Width of a shallow hole well in a uniform field

Question

I describe a shallow SiGe/Si hole well as a one-dimensional square well of half-width a, with the same mass m everywhere. A bias adds the potential −Fx, so the bound level turns into a resonance with complex energy E = E_r − iΓ/2. How do I get Γ for weak F from the matching conditions, prefactor included? And what does the same matching give for a delta well?

Answer

For F → 0⁺ the leading form of the width is

Γ = (ħ²κC²/m) exp[−2ħ²κ³/(3mF)].

Here −ħ²κ²/(2m) is the zero-field energy, and C is the amplitude of the normalised zero-field state outside the well, ψ₀(x) = C exp(−κ|x|). The derivation matches Airy functions at the edge of the well and expands the matching condition for weak F.

Premises and conventions

The hole is a single-band particle of mass m, and its energy is counted upward as hole energy. The Hamiltonian is

H = −(ħ²/2m) d²/dx² + V(x) − Fx, with F > 0.

V(x) = −V₀ for |x| < a and V(x) = 0 for |x| > a. At F = 0 there is an even bound state ψ₀, real and normalised, with energy E₀ = −ħ²κ²/(2m). The time factor is exp(−iEt/ħ), so the probability of a state with energy E_r − iΓ/2 decays as exp(−Γt/ħ). A resonance is a solution that decays for x → −∞ and is outgoing for x → +∞. For complex E, "outgoing" means the analytic continuation of the outgoing solution at real E. "Weak field" means F → 0⁺ with m, V₀ and a fixed.

Step 1. Solutions outside the well

Define a length, an energy and a scaled coordinate:

l = (ħ²/(2mF))^(1/3), ε = Fl = ħ²/(2ml²), s = −E/ε, z = s − x/l.

For |x| > a the Schrödinger equation becomes d²ψ/dz² = zψ, which is Airy's equation.

On the left, x → −∞ means z → +∞, and the decaying solution is Ai(z).

On the right, x → +∞ means z → −∞. With ζ = (2/3)|z|^(3/2), the combination c(z) = Bi(z) + i Ai(z) behaves as

c(z) → π^(−1/2) |z|^(−1/4) exp[i(ζ + π/4)].

Its phase grows with x, so with the chosen time factor c is the outgoing solution.

Step 2. Matching at x = a

Let u(x) be the solution that equals Ai(z) for x < −a, continued through the well to x = a. Write L = u′(a)/u(a). Since dz/dx = −1/l, the logarithmic derivative of the outgoing wave at x = a is

R = −(1/l) c′(z_a)/c(z_a), with z_a = s − a/l.

The resonance condition is L(E) = R(E).

For real E, L is real. The imaginary part of R follows from the Wronskian Ai Bi′ − Ai′ Bi = 1/π:

Im(c′c*) = Ai′ Bi − Ai Bi′ = −1/π,

R_i ≡ Im R = 1/{πl [Ai²(z_a) + Bi²(z_a)]}.

For weak F, z_a is large and positive near E₀. Then Bi is exponentially large and R_i is exponentially small. I therefore first solve the real part of the condition and then add the imaginary part as a correction.

Step 3. How the two sides depend on E and F

Left side. Let λ stand for E or F, and put U = V − Fx − E, so that u″ = (2m/ħ²)Uu. Differentiating with respect to λ (subscript λ) gives

(u u_λ′ − u′ u_λ)′ = (2m/ħ²) U_λ u².

Integrate from −∞ to a. The lower limit contributes nothing because u decays there, and the upper limit gives u(a)² ∂L/∂λ. Thus

∂L/∂λ = (2m/ħ²) ∫_{−∞}^{a} U_λ u² dx / u(a)².

With U_E = −1 and U_F = −x, the values at F → 0⁺ and E = E₀ are

∂L/∂E = −(2m/ħ²) ∫_{−∞}^{a} ψ₀² dx / ψ₀(a)²,
∂L/∂F = −(2m/ħ²) ∫_{−∞}^{a} x ψ₀² dx / ψ₀(a)².

Right side. For large z, Bi′/Bi = √z − 1/(4z) + O(z^(−5/2)), and the Ai part of c changes the real part of R by an exponentially small amount. Let κ_E = √(−2mE)/ħ. Then z_a/l² = κ_E² − 2mFa/ħ² and 1/l³ = 2mF/ħ², so

Re R = −κ_E + (mF/ħ²)[a/κ_E + 1/(2κ_E²)] + O(F²).

At E₀ and F → 0⁺ the derivatives can be written as integrals over the outer tail:

∂(Re R)/∂E = m/(ħ²κ) = (2m/ħ²) ∫_{a}^{∞} exp[−2κ(x−a)] dx,
∂(Re R)/∂F = (m/ħ²)[a/κ + 1/(2κ²)] = (2m/ħ²) ∫_{a}^{∞} x exp[−2κ(x−a)] dx.

In both integrals the exponential equals ψ₀(x)²/ψ₀(a)². For f = L − Re R the pieces join into integrals over the whole line:

∂f/∂E = −(2m/ħ²)/ψ₀(a)²,
∂f/∂F = (−2m/ħ²) ∫_{−∞}^{∞} x ψ₀² dx / ψ₀(a)² = 0.

The last integral vanishes because ψ₀² is even. Since ∂f/∂E is not zero, f = 0 has a real root E_r near E₀, and E_r − E₀ vanishes faster than F.

Step 4. The imaginary part of the energy

At E_r the real parts agree, so L − R = −iR_i. In a small complex disc around E₀ that excludes E = 0, L − R is analytic and tends uniformly to its zero-field form as F → 0⁺. That form has a simple zero at E₀. The derivatives of L − R therefore stay bounded near E₀, and one Newton step gives the leading correction:

E − E_r = iR_i/(∂f/∂E) = −iR_i ħ²ψ₀(a)²/(2m).

Setting this equal to −iΓ/2 gives

Γ = (ħ²/m) ψ₀(a)² R_i.

The sign is that of decay, because R_i > 0 for the outgoing wave.

Step 5. The weak-field exponential

For large z, Bi²(z) → exp[(4/3)z^(3/2)]/(π√z), while Ai² is exponentially small. Hence

R_i → (√z_a/l) exp[−(4/3) z_a^(3/2)].

The prefactor √z_a/l tends to κ. The exponent needs more care, because it contains 1/F. Since E_r − E₀ vanishes faster than F,

z_a^(3/2) = l³[κ² − 2mFa/ħ² + o(F)]^(3/2) = (ħ²/(2mF))[κ³ − 3κmFa/ħ² + o(F)],

(4/3) z_a^(3/2) = 2ħ²κ³/(3mF) − 2κa + o(1).

A level shift linear in F would have left a constant factor here. The even symmetry of ψ₀² removed it in Step 3. Therefore

Γ → (ħ²κ/m) ψ₀(a)² exp(2κa) exp[−2ħ²κ³/(3mF)].

With ψ₀(a) = C exp(−κa), the factor ψ₀(a)² exp(2κa) equals C². This is the stated width.

Step 6. The amplitude C for the square well

Inside the well ψ₀ = A cos kx, with k² + κ² = 2mV₀/ħ². Matching at x = a gives k tan ka = κ, hence cos²ka = k²/(k² + κ²). The norm is

1 = A²[a + sin(ka)cos(ka)/k + cos²(ka)/κ].

The last two terms combine to

cos²(ka) [κ/k² + 1/κ] = cos²(ka) (k² + κ²)/(k²κ) = 1/κ.

So A² = κ/(1 + κa). Continuity at x = a requires C exp(−κa) = A cos ka, and

C² = κ cos²(ka) exp(2κa)/(1 + κa).

Step 7. The delta well

Take V(x) = −gδ(x) with g > 0. The resonance solution, continuous at x = 0, is

ψ = c(s) Ai(z) for x < 0, ψ = Ai(s) c(z) for x > 0.

Integrating the Schrödinger equation across x = 0 gives ψ′(0⁺) − ψ′(0⁻) = −(2mg/ħ²)ψ(0). The left side is

−(1/l)[Ai(s)c′(s) − Ai′(s)c(s)] = −1/(πl),

because the Ai part of c drops out of the Wronskian. With 2m/ħ² = 1/(εl²) the condition becomes

εl = gπ Ai(s)[Bi(s) + i Ai(s)], s = −E/ε.

No weak-field step has been used, so this holds for every F > 0.

Its weak-field limit checks the general formula. At F = 0 the bound state is √κ exp(−κ|x|) with κ = mg/ħ², so C² = κ and g = 2εl²κ. For large s, Ai Bi = [1 + O(s^(−3))]/(2π√s). The real part of the condition then gives √s → κl, with a correction to s^(3/2) that vanishes as F → 0⁺. Put s = s_r + iΓ/(2ε) and expand to first order in the imaginary part:

Γ/(2ε) = −Ai²/(Ai Bi)′, evaluated at s_r.

With Ai² → exp[−(4/3)s^(3/2)]/(4π√s) and (Ai Bi)′ → −1/(4πs^(3/2)), this is

Γ → 2εκ²l² exp[−(4/3)κ³l³] = (ħ²κ²/m) exp[−2ħ²κ³/(3mF)],

which is the general result with C² = κ.

Step 8. A model hole well under bias

Consider a model well of the SiGe/Si kind. Its parameters are assumed: mass m = 0.25 mₑ (mₑ is the free-electron mass), depth V₀ = 60 meV and half-width a = 1.5 nm. The given field is 10000 V/cm along +x. A hole carries charge +e, so F = 1 meV/nm.

The relation cos²ka = k²/(k² + κ²) gives ka = (a√(2mV₀)/ħ) cos ka for the lowest even state. The numbers follow in order:

ka = 0.712
κ = 0.410 nm⁻¹
E₀ = −25.6 meV
C² = 0.498 nm⁻¹
2ħ²κ³/(3mF) = 14.0
Γ = 5.09 × 10⁻⁸ eV
ħ/Γ = 12.9 ns

The square well can also be matched with Airy functions inside, which tests the weak-field formula. Inside the well the Airy argument is w = z − V₀/ε. For two Airy functions y and h define

[y,h] = y(z)h′(w) − y′(z)h(w),

with subscript − for x = −a and + for x = a. Eliminating the two coefficients of the inner solution from the four continuity conditions gives

D(s) = [Ai,Bi]₋ [c,Ai]₊ − [Ai,Ai]₋ [c,Bi]₊ = 0.

Replacing c by Bi in D gives D_B, and replacing it by Ai gives D_A, so D = D_B + iD_A. Both are real for real s. To first order in D_A, the width is Γ = −2εD_A/D_B′, evaluated at the real root of D_B. The derivative D_B′ is computed as a central difference with the given step 0.001 in s on either side of the root.

At the given field this matching width is 4.63 × 10⁻⁸ eV, which is 0.908 times the weak-field value. At a tenth of the field the ratio is 0.9913, and at a twentieth it is 0.9956. Extrapolating these two ratios linearly to F = 0 gives 1.000, in agreement with the limit 1 required by the derivation.

The width rises steeply with the field, and at each field shown it is larger for a shallower well. The curves give the weak-field Γ for assumed depths V₀ of 50, 60 and 70 meV, with m = 0.25 mₑ and a = 1.5 nm held fixed. The single point is the matching width at 10000 V/cm for V₀ = 60 meV, and on this logarithmic scale it lies close to its weak-field curve.

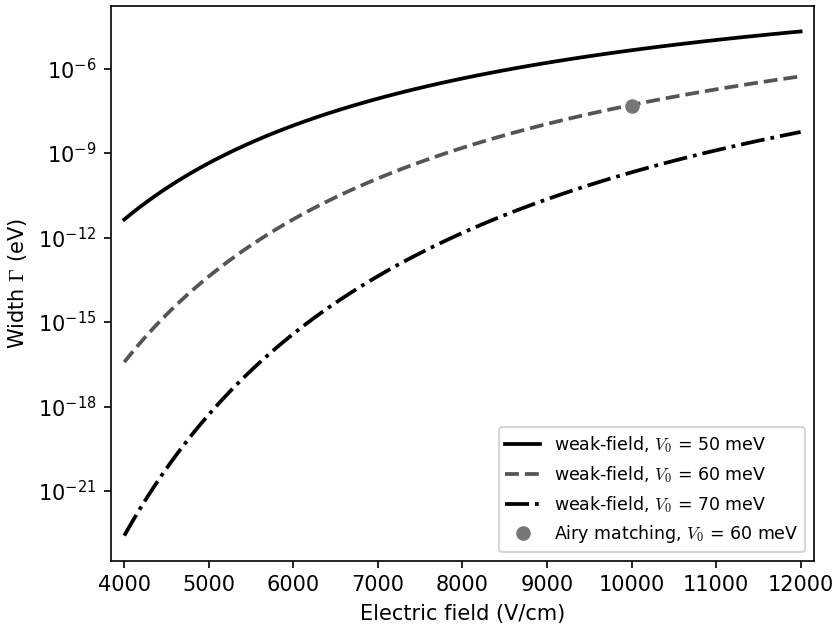

For this model well, the weak-field formula thus gives a width of 5.09 × 10⁻⁸ eV and a lifetime of 12.9 ns.